# Same-mask distance on a staggered hole array: where my two-mask figure went wrong

## Question and conventions

I have staggered vertical-channel holes at a pitch of 140 nm, planned on three masks. I want to know whether two masks would do. The same-mask distance must reach an assumed limit of 190 nm.

I model the array as a triangular lattice. The pitch $p$ is the centre-to-centre distance of nearest neighbours, and the lattice vectors are

$$\mathbf a_1=p\,(1,0),\qquad \mathbf a_2=p\left(\tfrac12,\tfrac{\sqrt3}{2}\right).$$

Each hole goes onto one of $k$ masks. I write $d$ for the smallest centre-to-centre distance between two different holes that share a mask, taken over all masks. The planner's freedom is the assignment of holes to masks, and the hole positions stay fixed.

## Wrong attempt: two masks gain a factor $\sqrt2$

**Everything concluded in this section about two masks is wrong. I keep it to locate the fault.**

1. The unit cell has area $\sqrt3\,p^2/2$, so the hole density is $\rho=2/(\sqrt3\,p^2)$.
2. With two masks sharing the holes equally, each mask has density $\rho/2$.
3. A triangular lattice of density $\rho/2$ has spacing $\sqrt2\,p$.
4. So I can assign the holes such that each mask carries a triangular lattice of spacing $\sqrt2\,p$.
5. Hence $d=\sqrt2\,p$, which is 198.0 nm here. This exceeds the limit of 190 nm, so two masks suffice and the third can go.

**Wrong answer: two masks, $d=\sqrt2\,p$.**

## The symptom

I tried to name two holes that are $\sqrt2\,p$ apart. The vector between two holes is $i\,\mathbf a_1+j\,\mathbf a_2$ with integers $i,j$. Since $\mathbf a_1\cdot\mathbf a_2=p^2/2$, its squared length is

$$|i\,\mathbf a_1+j\,\mathbf a_2|^2=p^2\,(i^2+ij+j^2).$$

A distance of $\sqrt2\,p$ needs $i^2+ij+j^2=2$. If at least one of $i,j$ is odd, the left side is odd. If both are even, it is a multiple of 4. It never equals 2, so the array contains no pair of holes at the distance I had claimed.

## The faulty line

Line 4 is at fault. Lines 1 to 3 give the spacing that a triangular lattice of half the density would have if its points could be placed freely. My masks must take their points from the existing holes. Line 4 turns an upper bound into an attained value without checking that the required sublattice exists.

## Mended derivation

### The bound for $k$ masks

I take the lattice as infinite and draw a large circle of radius $R$. It holds $\rho\pi R^2$ holes to leading order in $R$, and at least one mask carries a share of $1/k$ or more of them. There are finitely many masks, so one and the same mask does this for an unbounded sequence of radii. Its upper density is therefore at least $\rho/k$.

Around each hole of that mask I place a disc of diameter $d$. These discs do not overlap. Thue's theorem says that equal non-overlapping discs cover at most the fraction $\pi/(2\sqrt3)$ of the plane, so

$$\frac{\rho}{k}\,\frac{\pi d^2}{4}\le\frac{\pi}{2\sqrt3}
\quad\Longrightarrow\quad
d^2\le\frac{2k}{\sqrt3\,\rho}=k\,p^2 .$$

Thus $d\le p\sqrt k$ for every assignment.

### When the bound is reached

Suppose $k=i^2+ij+j^2$ for some integers $i,j$. I take

$$\mathbf b_1=i\,\mathbf a_1+j\,\mathbf a_2 .$$

A rotation by $\pi/3$ sends $\mathbf a_1$ to $\mathbf a_2$ and $\mathbf a_2$ to $\mathbf a_2-\mathbf a_1$. It therefore sends $\mathbf b_1$ to

$$\mathbf b_2=-j\,\mathbf a_1+(i+j)\,\mathbf a_2 .$$

The vectors $\mathbf b_1,\mathbf b_2$ have equal length $p\sqrt k$ and enclose the angle $\pi/3$, so they span a triangular lattice of spacing $p\sqrt k$. The ratio of its cell area to the original one is

$$\det\begin{pmatrix} i & j\\ -j & i+j\end{pmatrix}=i^2+ij+j^2=k .$$

The holes therefore split into exactly $k$ shifted copies of this sublattice. One copy per mask gives $d=p\sqrt k$.

Conversely, $d$ is a distance between two holes, so $d^2/p^2$ has the form $i^2+ij+j^2$. If $d=p\sqrt k$, then $k$ has that form too. The bound is reached if and only if $k=i^2+ij+j^2$. The values $k=3,4,7$ qualify through $(i,j)=(1,1),(2,0),(2,1)$, and $k=2$ does not.

### Two masks

Three mutually adjacent holes form a triangle of side $p$. Two masks cannot give them three different labels, so two of them share a mask. No two holes are closer than $p$, hence

$$d=p\qquad(k=2)$$

for every assignment. The gain over one mask is a factor of 1. This argument needs a single triangle, so it also holds for a finite array.

### Three masks

I label the hole at $m\,\mathbf a_1+n\,\mathbf a_2$ by the remainder of $m-n$ on division by 3. For the difference vector of two holes on one mask, the coefficients satisfy $m=n+3t$ with integer $t$, and

$$m^2+mn+n^2=3\,(n^2+3nt+3t^2).$$

The bracket is a positive integer for distinct holes, because the quadratic form is positive definite. The squared distance is thus at least $3p^2$, and $n=1,\ t=0$ attains it. So this assignment has $d=\sqrt3\,p$.

No other assignment does better, even on a finite array, provided that some hole has all six nearest neighbours:

- If a neighbour shares the central hole's mask, then $d=p$.
- Otherwise the six neighbours use two masks, and one mask carries at least three of them. The steps between successive holes of that mask around the ring add up to 6, so some step count is at most 2. One step is a distance $p$ and two steps are $\sqrt3\,p$, which gives $d\le\sqrt3\,p$.

## Size of the error at this pitch

| Quantity | Wrong attempt (nm) | Mended (nm) |
|---|---:|---:|
| $d$ with two masks | 198.0 | 140.0 |
| $d$ with three masks | 242.5 | 242.5 |
| Increase from the third mask | 44.5 | 102.5 |

The three-mask entry is the same in both columns because $k=3$ reaches the bound. The slip overstates the two-mask distance by 58.0 nm, or 41.4 % of its correct value. It understates the contribution of the third mask by the same length.

For which numbers of masks does the best assignment reach the bound $p\sqrt k$? The plot compares the bound, drawn as a continuous curve, with the largest attainable $d$ for one to four masks at a fixed pitch of 140 nm. The points for $k=1,3,4$ lie on the curve, but at $k=2$ the bound is above the assumed limit of 190 nm while the attainable distance is below it.

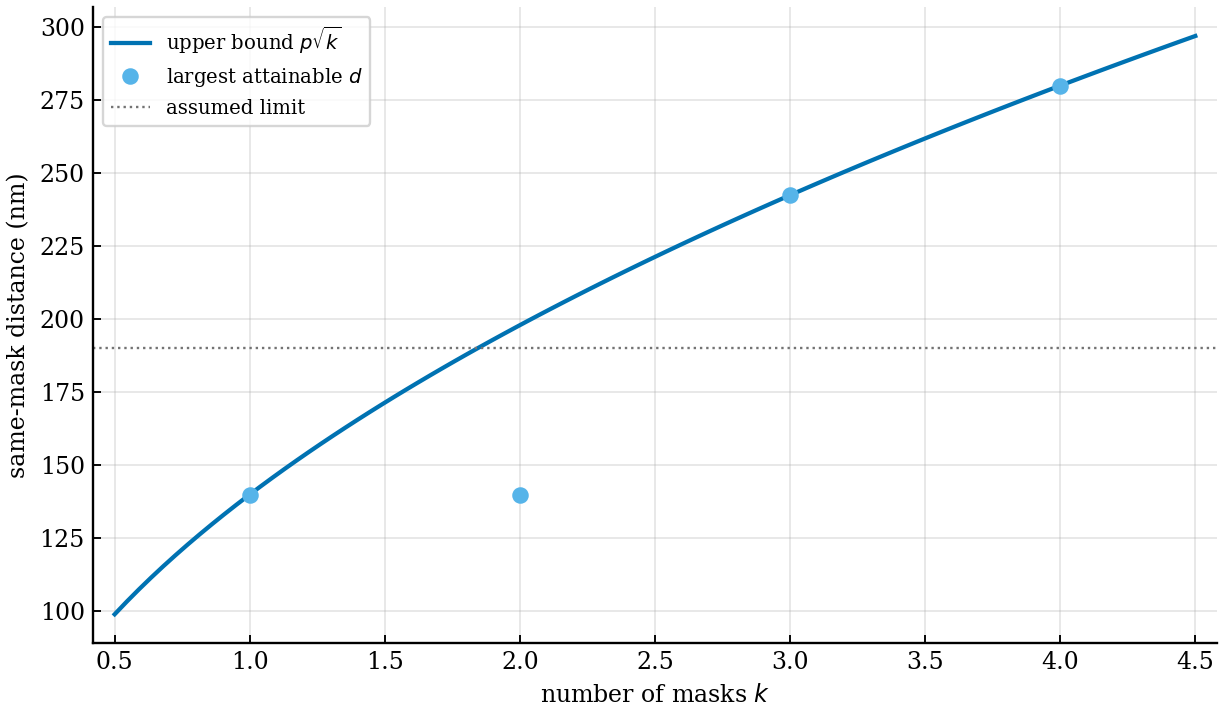

The decision changes as well. Two masks miss the assumed limit by 50.0 nm, whereas three masks clear it by 52.5 nm.

**Corrected answer: the third mask stays. Two masks leave the same-mask distance at $p$, and three raise it to $\sqrt3\,p$, which is 242.5 nm.**